# Depletion front and usable charge of two trimethylindium cylinders in series

Dear colleague,

Your two cylinders in series can be treated as one bed of length $L$. Let $\ell$ be the length over which the carrier gas approaches saturation. If you stop when the outlet vapour has fallen short of saturation by a fraction $\varepsilon$, the fraction of the charge you have used is

$$
\eta(\varepsilon)=1-\frac{\ell}{L}\left[\ln\frac1\varepsilon-1+\varepsilon\right],\qquad e^{-L/\ell}<\varepsilon\le 1 .
$$

Here $e$ is the base of natural logarithms. Below I derive this from stated premises, and then work out a model pair of cylinders.

## Premises and conventions

The coordinate $z$ runs along the flow, from the inlet of the first cylinder at $z=0$ to the outlet of the second at $z=L$. Amounts of trimethylindium are counted as moles of $\mathrm{In(CH_3)_3}$ in both solid and vapour.

1. **Plug flow.** The gas moves along $z$ with a uniform profile across the bed and without axial mixing. The carrier enters free of trimethylindium, with constant molar flux $G$ (moles per area and time).
2. **Uniform conditions.** Temperature and total pressure are the same throughout the bed, so the saturated mole fraction $y_s$ is one constant.
3. **Dilute vapour.** At mole fraction $y$ the vapour flux is $Gy/(1-y)$, and I replace it by $Gy$. The part dropped, divided by the full flux, is $1-(1-y)=y$, which is at most $y_s$.
4. **Constant transfer area until local exhaustion.** Where solid remains, it sublimes at the rate $K(y_s-y)$ per bed volume, with constant $K$. Where the solid is gone, the rate is zero.
5. **Quasi-steady gas.** The change with time of the vapour stored in the voids is left out of the gas balance.
6. **Uniform filling.** At $t=0$ the bed holds $n_0$ moles of solid per bed volume everywhere. The solid stays where it was packed and does not redeposit.
7. **Series connection.** The cylinders have equal cross-section, packing and length $L_1$. The line between them neither adds nor removes vapour.

Premise 7 is what permits a single coordinate. The gas balance is of first order in $z$, so the second cylinder needs one piece of information from the first, namely the mole fraction it receives. The line passes that value on unchanged. We can therefore leave the line out of the coordinate and set $L=2L_1$.

## The gas profile

Define the local shortfall from saturation,

$$
s(z,t)=1-\frac{y(z,t)}{y_s}.
$$

It is 1 for clean carrier and 0 for saturated gas. The outlet shortfall is $s(L,t)$, measured against saturation and not against the initial output.

Where solid remains, the vapour balance over a thin slice is

$$
G\frac{\partial y}{\partial z}=K(y_s-y).
$$

Substituting $y=y_s(1-s)$ and dividing by $-Gy_s$ gives

$$
\frac{\partial s}{\partial z}=-\frac{s}{\ell},\qquad \ell=\frac{G}{K}.
$$

This defines the saturation length: over each distance $\ell$ of bed that still holds solid, the shortfall falls by the factor $e$. Where the solid is gone, $\partial s/\partial z=0$.

In both cases $s$ does not increase along the flow. The sublimation rate is proportional to $s$ wherever there is solid, so a point that still holds solid never loses it more slowly than any point downstream. All points start with the same $n_0$, so the exhausted part of the bed, once it exists, is an interval that begins at the inlet. Call its edge $z_f(t)$, the depletion front.

Clean carrier crosses the exhausted interval and picks up nothing. Hence

$$
s(z,t)=
\begin{cases}
1, & z\le z_f(t),\\[2pt]
e^{-(z-z_f(t))/\ell}, & z\ge z_f(t).
\end{cases}
$$

Before any point is exhausted, the second line applies with $z_f=0$.

## How the front moves

The solid balance at a point that still holds solid is

$$
\frac{\partial n}{\partial t}=-K(y_s-y)=-Ky_s\,s .
$$

At the inlet $s=1$, so the solid there lasts for the time

$$
t_1=\frac{n_0}{Ky_s}=\frac{n_0\ell}{Gy_s}.
$$

Measure time in this unit, $\theta=t/t_1$. The fraction of the local solid that has been consumed is then the accumulated shortfall,

$$
1-\frac{n(z,\theta)}{n_0}=\int_0^\theta s(z,\theta')\,d\theta' .
$$

**First stage, $0\le\theta\le1$.** The gas profile stands still, $s=e^{-z/\ell}$, and the consumed fraction is $\theta e^{-z/\ell}$. It reaches 1 first at $z=0$, when $\theta=1$. The front then leaves the inlet.

**Second stage, $\theta\ge1$.** For a point at or beyond the front, add the first-stage consumption $e^{-z/\ell}$ to what follows:

$$
1-\frac{n(z,\theta)}{n_0}
=e^{-z/\ell}\left[1+\int_1^\theta e^{z_f(\theta')/\ell}\,d\theta'\right].
$$

The bracket does not depend on $z$, so the consumed fraction is continuous and strictly decreasing in $z$ beyond the front. At the front itself it equals 1. Put $z=z_f(\theta)$, multiply by $e^{z_f/\ell}$, and write $E(\theta)=e^{z_f(\theta)/\ell}$:

$$
E(\theta)=1+\int_1^\theta E(\theta')\,d\theta' .
$$

Differentiation gives $dE/d\theta=E$, and the equation itself gives $E(1)=1$. Therefore $E=e^{\theta-1}$, and

$$
z_f=\ell(\theta-1),\qquad 1\le\theta\le1+\frac{L}{\ell}.
$$

The front moves at constant speed

$$
w=\frac{\ell}{t_1}=\frac{Gy_s}{n_0}.
$$

The coefficient $K$ has dropped out of the speed. It sets how wide the partly used zone is and how long the front waits at the inlet.

The bracket in the consumed fraction is $E(\theta)$, so the solid profile follows at once:

$$
\frac{n(z,\theta)}{n_0}=1-e^{-(z-z_f)/\ell}=1-s(z,\theta),\qquad z\ge z_f .
$$

During the second stage, the fraction of solid left at a point equals the degree of saturation $y/y_s$ of the gas passing it.

## From outlet shortfall to charge consumed

During the first stage the outlet shortfall stays at

$$
\varepsilon_0=e^{-L/\ell}.
$$

During the second stage it is $e^{-(L-z_f)/\ell}$, which rises steadily from $\varepsilon_0$ to 1 as the front crosses the bed. Each $\varepsilon$ with $\varepsilon_0<\varepsilon\le1$ is thus first reached at one definite front position,

$$
L-z_f=\ell\ln\frac1\varepsilon ,
$$

and at the time

$$
t_\varepsilon=t_1\left[1+\frac{L}{\ell}-\ln\frac1\varepsilon\right].
$$

The solid left at that moment lies between $z_f$ and $L$. With $x=z-z_f$, and per unit cross-section, its amount is

$$
n_0\int_0^{\ell\ln(1/\varepsilon)}\left(1-e^{-x/\ell}\right)dx
=n_0\ell\left[\ln\frac1\varepsilon-(1-\varepsilon)\right].
$$

The initial amount per unit cross-section was $n_0L$. Dividing, and subtracting from 1, gives

$$
\boxed{\;\eta(\varepsilon)=1-\frac{\ell}{L}\left[\ln\frac1\varepsilon-1+\varepsilon\right],\qquad e^{-L/\ell}<\varepsilon\le1\;}
$$

The lower limit needs care. The value $\varepsilon=\varepsilon_0$ is present from the first moment and persists until $t_1$. There the formula gives the charge consumed at the *end* of this plateau, not when the value first appears. For $\varepsilon<\varepsilon_0$ the outlet misses the specification from the start, and no charge is usable at that tolerance.

## A second route: count the vapour delivered

The same result must follow from what leaves the outlet. The delivered flux is $Gy_s[1-s(L,\theta)]$. Divide its time integral by $n_0L$ and use $Gy_st_1/(n_0L)=\ell/L$:

$$
\eta=\frac{\ell}{L}\left[(1-\varepsilon_0)+\int_1^{\theta_\varepsilon}\left(1-\varepsilon_0e^{\theta-1}\right)d\theta\right],
\qquad \theta_\varepsilon=\frac{t_\varepsilon}{t_1}.
$$

Since $\varepsilon_0e^{\theta_\varepsilon-1}=\varepsilon$, the integral is $\theta_\varepsilon-1-(\varepsilon-\varepsilon_0)$. The terms in $\varepsilon_0$ cancel, leaving

$$
\eta=\frac{\ell}{L}\left(\theta_\varepsilon-\varepsilon\right)
=\frac{\ell}{L}\left[1+\frac{L}{\ell}-\ln\frac1\varepsilon-\varepsilon\right],
$$

which is the boxed expression. The solid lost and the vapour delivered agree.

## What the second cylinder buys you

The amount left behind, $n_0\ell[\ln(1/\varepsilon)-1+\varepsilon]$ per unit cross-section, does not contain $L$. Suppose one cylinder alone, at the same carrier flow, could already meet your tolerance, so that $\varepsilon>e^{-L_1/\ell}$. Then one cylinder and two in series leave the same mass unused. The second cylinder raises the usable mass by one complete cylinder charge.

The same inequality tells you where the leftover sits. It is equivalent to $\ell\ln(1/\varepsilon)<L_1$, which puts the front inside the second cylinder when the tolerance is reached. The first cylinder is then empty, and all the remaining solid is in the second.

You might also consider splitting the flow equally between two parallel cylinders. If $K$ does not depend on $G$, halving the flux halves the saturation length. Each cylinder then has the ratio $(\ell/2)/L_1=\ell/L$, the same as the series pair, and the usable fraction is the same. Within these premises, the gain of the series pair is over one cylinder carrying the full flow, not over an equal parallel split.

## Numerical illustration

Take a model pair of cylinders, each with a packed length of 10 cm and a charge of 100 g. The molecular mass is 159.92 amu. The carrier flow through the whole cross-section is 4 × 10⁻⁴ mol/s at a total pressure of 5 × 10⁴ Pa. I assume a saturation length of 2 cm and a saturation pressure of 200 Pa at the bath temperature. The results below belong to this model, not to a measured source.

The tolerance is $\varepsilon=$ 0.01. The saturated mole fraction is $y_s=$ 0.00400, which is also the upper bound on the relative flux error in premise 3.

**Range check.** The series bed has $L=$ 20 cm and an initial outlet shortfall of 4.54 × 10⁻⁵. For one cylinder alone the initial shortfall is 0.00674. Both lie below the tolerance, so the formula applies to both arrangements.

**Usable fraction.** The bracket is

$$
\ln\frac1\varepsilon-1+\varepsilon=3.62,
$$

and for the series pair

$$
\eta=1-\frac{\ell}{L}\,(3.62)=0.638.
$$

**Time.** Let $N$ be the total charge in moles and $Q$ the carrier flow in moles per time. Multiplying numerator and denominator of $t_1=n_0\ell/(Gy_s)$ by the cross-section gives

$$
t_1=\frac{N}{Qy_s}\frac{\ell}{L}.
$$

With $N=$ 1.25 mol, the front waits at the inlet for $t_1=$ 21.7 hours. The tolerance is reached after 139 hours of flow.

The comparison at equal carrier flow is:

| Quantity at the tolerance | One cylinder | Two in series |
|---|---:|---:|
| Fraction consumed | 0.277 | 0.638 |
| Mass consumed (g) | 27.7 | 128 |
| Mass left (g) | 72.3 | 72.3 |
| Time of flow (hours) | 30.3 | 139 |

The front stands at $z_f=$ 10.8 cm, which is 0.790 cm into the second cylinder. The first cylinder is empty, and the second holds the whole remainder. In this model you can use 63.8% of the combined charge before the outlet shortfall reaches 1%.

The solid profile moves down the bed without changing its shape ahead of the front, and by the time the tolerance is reached it has left the first cylinder empty. The curves give the fraction of local solid left, $n/n_0$, against position $z$ at the times $t_1$, $3t_1$ and $t_\varepsilon$, with $\ell=$ 2 cm, $L=$ 20 cm and $\varepsilon=$ 0.01 held fixed.

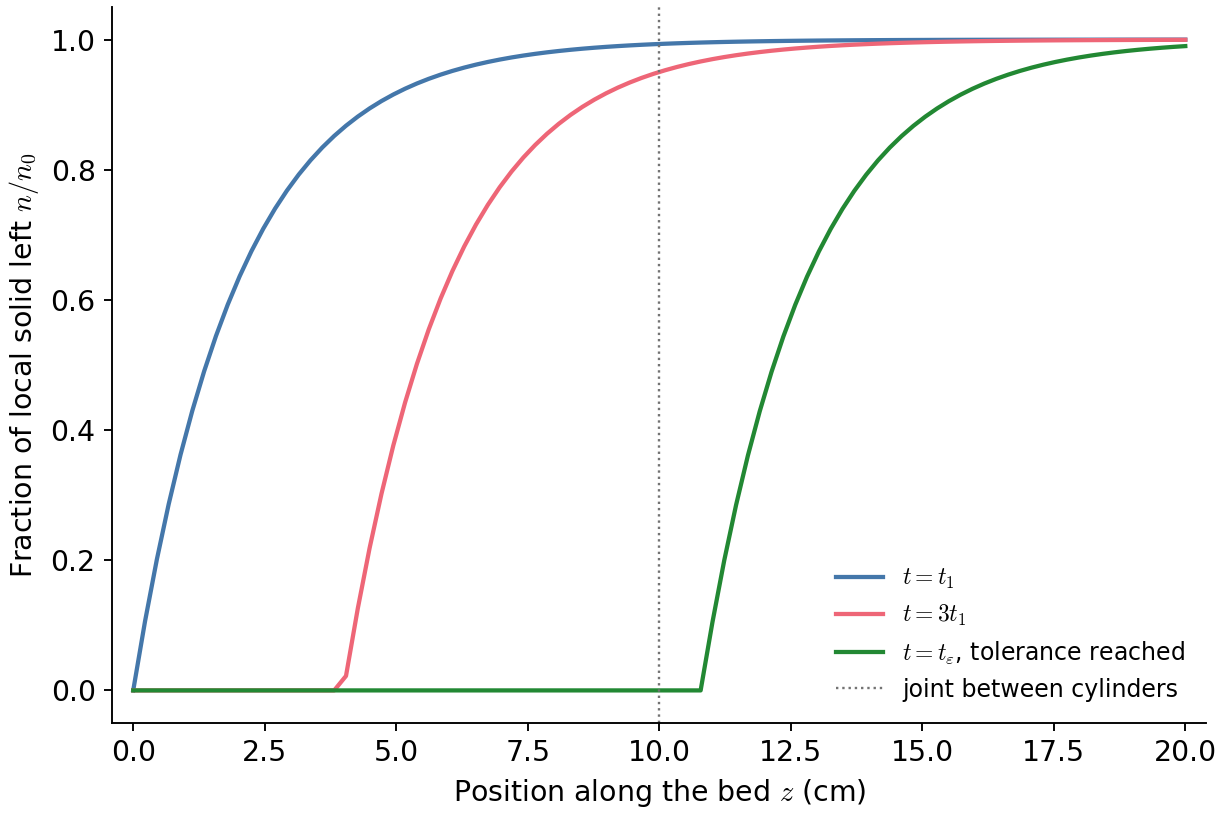

